# Aitken and Shanks transformations: limits and scaling for the gap of a dimerized ring

A sequence $s_n\to s$ with error $u_n=s_n-s$ converges *linearly* if $u_{n+1}/u_n\to\lambda$ with $0<|\lambda|<1$, and *logarithmically* if this ratio tends to 1. A term $c\lambda^n$, called a transient, gives the first kind. A power $cn^{-p}$ with $p>0$ gives the second. At each **Predict**, write down an answer before reading on.

## 1. The ring and its dimensions

Take as a model semiconductor a Su–Schrieffer–Heeger (SSH) ring of polyacetylene type. It has $N\ge3$ cells and $2N$ sites, each with one orbital of zero energy. The hopping elements alternate between $-t_1$ and $-t_2$, where $t_{1,2}=t(1\pm\delta)$ and $t>0$. The electrons do not interact and fill half the levels. The dimerization $0<\delta<1$ stays fixed as $N$ changes.

Bloch's theorem gives the levels $\pm E(q)$ at $q=2\pi j/N$, $j=0,\dots,N-1$, with

$$E^2=|t_1+t_2e^{iq}|^2=4t^2\left[\cos^2\frac q2+\delta^2\sin^2\frac q2\right].$$

For even $N$ the point $q=\pi$ is allowed, and the gap equals that of the infinite ring, $G_\infty=4t\delta$. For odd $N$ the nearest points are $\pi\pm\pi/N$, so

$$G_N=4t\sqrt{\sin^2\theta+\delta^2\cos^2\theta},\qquad \theta=\frac{\pi}{2N}.\tag{1}$$

From here on $N=2n+1$, so one step in $n$ adds two cells. The levels contain one dimensional parameter, $t$. Every gap is therefore $t$ times a function of $N$ and $\delta$, and a crossover size is a number of cells that cannot depend on $t$.

## 2. One transient, then two

With $\Delta s_n=s_{n+1}-s_n$, Aitken's transformation and its error are

$$A_n=s_n-\frac{(\Delta s_n)^2}{\Delta^2s_n},\qquad A_n-s=\frac{u_nu_{n+2}-u_{n+1}^2}{u_{n+2}-2u_{n+1}+u_n}.\tag{2}$$

Denominators are assumed nonzero throughout. For $u_n=c\lambda^n$ with $c\ne0$ and $\lambda\ne0,1$, the numerator of the error vanishes and the denominator is $c\lambda^n(1-\lambda)^2$. Hence $A_n=s$ exactly. This includes $|\lambda|>1$, where the sequence diverges and $s$ is its constant term.

> **Predict.** Let $u_n=c\lambda^n+b\mu^n$ with $0<|\mu|<|\lambda|<1$ and $b\ne0$. At what rate does $A_n$ converge?

The cross terms survive in the numerator and sum to $cb(\lambda\mu)^n(\lambda-\mu)^2$. Dividing by $c\lambda^n(1-\lambda)^2+b\mu^n(1-\mu)^2$ gives

$$A_n-s=\left(\frac{\lambda-\mu}{1-\lambda}\right)^2\frac{b\mu^n}{1+B_n},\qquad B_n=\frac bc\left(\frac{1-\mu}{1-\lambda}\right)^2\left(\frac\mu\lambda\right)^n.\tag{3}$$

The error is $O(\mu^n)$, with leading relative correction $-B_n$. This regime begins where $|B_n|$ falls below 1. As $\lambda\to1$ at fixed $\mu$, both the prefactor and that crossover index grow without bound.

## 3. Removing $k$ transients

Choose weights $w_0,\dots,w_k$ from the linear system, assumed nonsingular,

$$\sum_{j=0}^kw_j=1,\qquad\sum_{j=0}^kw_j\,\Delta s_{n+i+j}=0\quad(i=0,\dots,k-1).$$

The Shanks transformation is $e_k(s_n)=\sum_jw_js_{n+j}$. Solving for $k=1$ gives $e_1(s_n)=A_n$.

> **Predict.** If $u_n=\sum_{l=1}^kb_l\lambda_l^n$, with distinct $\lambda_l\ne0,1$ and nonzero $b_l$, where are the zeros of $W(z)=\sum_jw_jz^j$?

They lie at the $\lambda_l$. The polynomial $W(z)=\prod_l(z-\lambda_l)/(1-\lambda_l)$ has $W(1)=1$, and each transient enters every weighted sum with the factor $W(\lambda_l)=0$. Its coefficients solve the system, and $e_k(s_n)=s$.

The same weights build a Padé approximant. Put $f(z)=s_0+\sum_{m\ge1}\Delta s_{m-1}z^m$, whose partial sums at $z=1$ are the $s_n$. Put $Q(z)=\sum_jw_jz^{k-j}$, with $w_k\ne0$. The coefficient of $z^{n+k+1+i}$ in $Qf$ is $\sum_jw_j\Delta s_{n+i+j}$, which vanishes for $i=0,\dots,k-1$. Thus $Qf=P+O(z^{n+2k+1})$, where $P$ has degree at most $n+k$. Summing coefficients gives $P(1)=\sum_jw_js_{n+j}$ and $Q(1)=1$, so

$$e_k(s_n)=[n+k/k]_f(1).$$

By Wynn's theorem this value is also $\varepsilon_{2k}^{(n)}$ in the recursion

$$\varepsilon_{j+1}^{(n)}=\varepsilon_{j-1}^{(n+1)}+\frac1{\varepsilon_j^{(n+1)}-\varepsilon_j^{(n)}},\qquad\varepsilon_{-1}^{(n)}=0,\quad\varepsilon_0^{(n)}=s_n.$$

Label each estimate by the middle term it uses: $T_k(n)=e_k(s_{n-k})$ is built from $s_{n-k},\dots,s_{n+k}$. Eliminating the odd orders of $\varepsilon$ gives Wynn's cross rule,

$$\frac1{T_{k+1}-T_k}+\frac1{T_{k-1}-T_k}=\frac1{T_k(n+1)-T_k}+\frac1{T_k(n-1)-T_k}.\tag{4}$$

Omitted arguments are $n$, and the starting values are $T_0=s_n$ and $T_{-1}=\infty$.

Measure success by the error ratio $\rho_k=(T_k-s)/(s_n-s)$. Rescaling or shifting the sequence leaves the weights unchanged, so for the ring $\rho_k$ is independent of $t$. The smallest ring used has $N-2k$ cells, which requires $N\ge2k+3$.

## 4. Logarithmic convergence

> **Predict.** For $u_n=cn^{-p}$, does the transformation change the exponent or the coefficient?

Insert $u_{n\pm1}=u_n(1\pm h)^{-p}$, with $h=1/n$, into the centred form of (2):

$$\rho_1=\frac{(1-h^2)^{-p}-1}{(1+h)^{-p}+(1-h)^{-p}-2}.$$

The numerator is $ph^2[1+(p+1)h^2/2+\dots]$. The denominator is $p(p+1)h^2[1+(p+2)(p+3)h^2/12+\dots]$. Their ratio is

$$\rho_1=\frac1{p+1}\left[1-\frac{p(p-1)}{12n^2}+O(n^{-4})\right].$$

The exponent survives, and the coefficient is divided by $p+1$.

For higher orders assume a full asymptotic expansion $u_n\sim n^{-p}(c+c'/n+\dots)$ with $c\ne0$, so that differences can be expanded term by term. If $T_k-s\simeq c_kn^{-p}$, the right side of (4) is, to leading order, $-T_k''/T_k'^2=-(p+1)n^p/(pc_k)$, where primes on $T_k$ denote derivatives in $n$. Therefore

$$\frac1{c_{k+1}-c_k}+\frac1{c_{k-1}-c_k}=-\frac{p+1}{pc_k}.$$

Starting from $c_0=c$, this is solved by $c_{k+1}=c_k(k+1)/(p+k+1)$, since the two fractions become $-(p+k+1)/(pc_k)$ and $k/(pc_k)$. Thus

$$\lim_{n\to\infty}\rho_k=\frac{k!}{(p+1)(p+2)\cdots(p+k)}.\tag{5}$$

No fixed order changes the exponent. For $p\to0$ the ratio tends to 1, and nothing is gained. For large $k$, Stirling's series turns (5) into $\Gamma(p+1)k^{-p}[1-p(p+1)/(2k)+\dots]$, so the gain grows as a power of the order.

## 5. The level gap

> **Predict.** The infinite ring has a nonzero gap. Does $G_N$ approach it linearly or logarithmically?

Expand (1) in its three limits.

**Large ring, fixed $\delta$.** The radicand is $\delta^2+(1-\delta^2)\sin^2\theta$, so

$$G_N=G_\infty\left[1+\frac{(1-\delta^2)\pi^2}{8\delta^2N^2}+O(N^{-4})\right].\tag{6}$$

Convergence is logarithmic with $p=2$. Equation (5) gives $\rho_1\to1/3$ and $\rho_2\to1/6$.

**Weak dimerization, fixed $N$.** Here

$$G_N=4t\sin\theta\left[1+\tfrac12\delta^2\cot^2\theta+O(\delta^4)\right].$$

At $\delta=0$ this is $(2\pi t/N)[1-\pi^2/(24N^2)+\dots]$, so $p=1$, $\rho_1\to1/2$ and $\rho_2\to1/3$. Aitken's estimate for this gapless chain is a false gap, $\pi t/N$ to leading order.

**Strong dimerization, fixed $N$.** As $\delta\to1$ the ring separates into dimers, and $G_N-G_\infty=4t(1-\delta)\sin^2\theta+O((1-\delta)^2)$. The amplitude of the error vanishes, while its leading term still falls as $N^{-2}$.

The two terms under the root in (1) are equal at $\tan\theta=\delta$. For small $\delta$ the crossover from $p=1$ to $p=2$ therefore lies at $N_c=\pi/(2\delta)$.

> **Predict.** Does $\rho_1$ fall monotonically from $1/2$ to $1/3$ across $N_c$?

Take $\delta\to0$ and $N\to\infty$ at fixed $y=N/N_c$. Then $G_N/G_\infty\to g=\sqrt{1+y^{-2}}$. The step in $y$ shrinks to zero, so (4) gives $T_1/G_\infty\to g-g'^2/g''$, with primes now denoting derivatives in $y$. Using $g'=-1/(y^3g)$ and $g''=(2g^2+1)/(y^4g^3)$,

$$\frac{T_1}{G_\infty}\to\frac{g(g^2+2)}{2g^2+1},\qquad\rho_1\to\frac{g^2-g+1}{2g^2+1}.\tag{7}$$

For $y\ll1$, $g\simeq1/y$ and $\rho_1\simeq1/2-y/2$. For $y\gg1$, $g\simeq1+1/(2y^2)$ and $\rho_1\simeq1/3-1/(18y^2)$. The ratio approaches $1/3$ from below, so it is not monotonic.

How closely does a finite ring follow this scaling form? The figure compares (7) with $\rho_1$ computed from (1) and (4), treating $N$ as continuous, for the assumed dimerizations $\delta$ = 0.1 and 0.01, whose crossover sizes $N_c$ are 15.7 and 157 cells. The two calculations differ visibly only for the smallest rings: in each case the ratio falls from below $1/2$ to a shallow minimum near $N_c$ and then rises toward $1/3$.

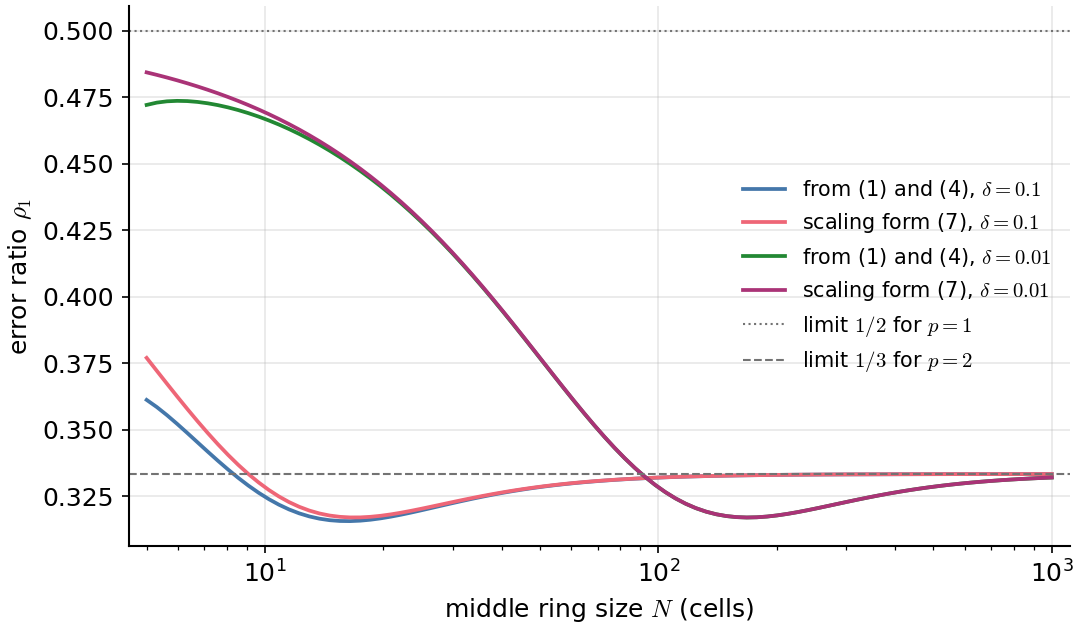

Its derivative vanishes where $2g^2-2g-1=0$. This gives a minimum $\rho_1=(3-\sqrt3)/4$ at $y=(4/3)^{1/4}$. In the scaling limit, one Aitken step thus divides the error by at most 3.15.

## 6. A gap estimate that converges linearly

Let $H$ be the ring's Hamiltonian, so that $-H^{-1}$ is its Green's function at midgap. Define the energy

$$K_N=\frac{2N}{t\,\mathrm{tr}\,H^{-2}}=\frac1{t\langle E^{-2}\rangle},$$

where the average runs over the allowed $q$. With $r=t_2/t_1$, the Poisson kernel gives

$$\frac1{E^2}=\frac1{4t^2\delta}\sum_{m=-\infty}^{\infty}(-r)^{|m|}e^{imq}.$$

Averaging keeps the terms in which $m$ is a multiple of $N$. For odd $N$ they sum to $(1-r^N)/(1+r^N)$. Define $\xi=1/\operatorname{artanh}\delta$ and $x=N/\xi$, so that $r^N=e^{-2x}$. Then

$$K_N=G_\infty\coth x.$$

The length $\xi$, counted in cells, is $1/\delta-\delta/3+\dots$ for weak dimerization. It shrinks as $2/\ln[2/(1-\delta)]$ for $\delta\to1$.

For $x\gg1$, $K_N=G_\infty(1+2r^N+2r^{2N}+\dots)$, a sum of transients with $\lambda=r^2$, $\mu=r^4$ and so on. For $x\ll1$, $K_N=(G_\infty/x)(1+x^2/3+\dots)$, which begins as a power law with $p=1$.

> **Predict.** By (5), $T_k$ should be $G_\infty/[(k+1)x]$ at small $x$. At large $x$ it should lose the first $k$ transients. Which function does both?

The function is

$$T_k=G_\infty\coth[(k+1)x].\tag{8}$$

To prove it, use $\coth(v+\eta)-\coth v=-\sinh\eta/[\sinh v\,\sinh(v+\eta)]$, which gives

$$\frac1{\coth(v+\eta)-\coth v}+\frac1{\coth(v-\eta)-\coth v}=-\sinh2v.$$

The result does not depend on $\eta$. With $v=(k+1)x$, the left side of (4) has this form with $\eta=x$, and the right side has it with $\eta=2(k+1)/\xi$. The two sides agree, and (8) has the required $T_0$ and $T_{-1}$, so induction completes the proof.

Order $k$ therefore multiplies the effective ring size by $k+1$. For $k=1$ the leading error is $2G_\infty r^{2N}$, as (3) gives with $\mu=\lambda^2$. For $k\ge1$,

$$\rho_k=\frac{e^{2x}-1}{e^{2(k+1)x}-1}\simeq\begin{cases}(1-kx)/(k+1),&(k+1)x\ll1,\\ e^{-2kx}\,(1-e^{-2x}),&x\gg1.\end{cases}$$

The raw sequence crosses over from a power law to exponential convergence at $N\approx\xi$, and the transformed one at $N\approx\xi/(k+1)$. The limits do not commute: $\rho_1\to1/2$ if $\delta\to0$ is taken first, and $\rho_1\to0$ if $N\to\infty$ is taken first.

## 7. Numbers for a model ring

Assume $t$ = 2.5 eV and $\delta$ = 0.1; all values below belong to this model. Then $G_\infty$ = 1 eV, $N_c$ = 15.7 and $\xi$ = 9.97. Applying (4) to the level gaps (1) gives:

| $N$ | $G_N-G_\infty$ (meV) | $\rho_1$ | $\rho_1$ from (7) | $\rho_2$ |
|---|---|---|---|---|
| 7 | 1430 | 0.343 | 0.350 | 0.171 |
| 15 | 443 | 0.316 | 0.317 | 0.158 |
| 31 | 120 | 0.323 | 0.323 | 0.158 |
| 61 | 32.3 | 0.330 | 0.330 | 0.163 |

The ratio $\rho_1$ dips below $1/3$ and then rises toward it. For $K_N$ on the same rings, (8) gives these errors:

| $N$ | $x$ | $K_N-G_\infty$ (meV) | $T_1-G_\infty$ (meV) | $T_2-G_\infty$ (meV) |
|---|---|---|---|---|
| 7 | 0.702 | 651 | 128 | 30.0 |
| 15 | 1.51 | 104 | 4.87 | 0.240 |
| 31 | 3.11 | 3.98 | 0.00790 | 1.57 × 10⁻⁵ |
| 61 | 6.12 | 0.00966 | 4.66 × 10⁻⁸ | 2.25 × 10⁻¹³ |

> **Predict.** How does the ring size needed for a relative error $\tau\ll1$ depend on $\tau$ for each sequence?

Treat the middle size $N$ as continuous. Equations (5) and (6) give the leading result for the level gap, and (8) gives the result for $K_N$:

$$N_G\simeq N_c\sqrt{\frac{1-\delta^2}{(k+1)(k+2)\,\tau}},\qquad N_K=\frac{\xi}{2(k+1)}\ln\left(1+\frac2\tau\right).$$

For $\tau$ = 0.001 and $k=0,1,2$, the level gap needs 349, 202 and 143 cells. The sequence $K_N$ needs 37.9, 18.9 and 12.6 cells. The largest ring used has $2k$ cells more than the middle one.

Each further decimal digit multiplies $N_G$ by $\sqrt{10}$ at every fixed order. To leading order in $\tau$, the same digit adds $\xi\ln10/[2(k+1)]$ cells to $N_K$, which is 5.74 cells after one Aitken step.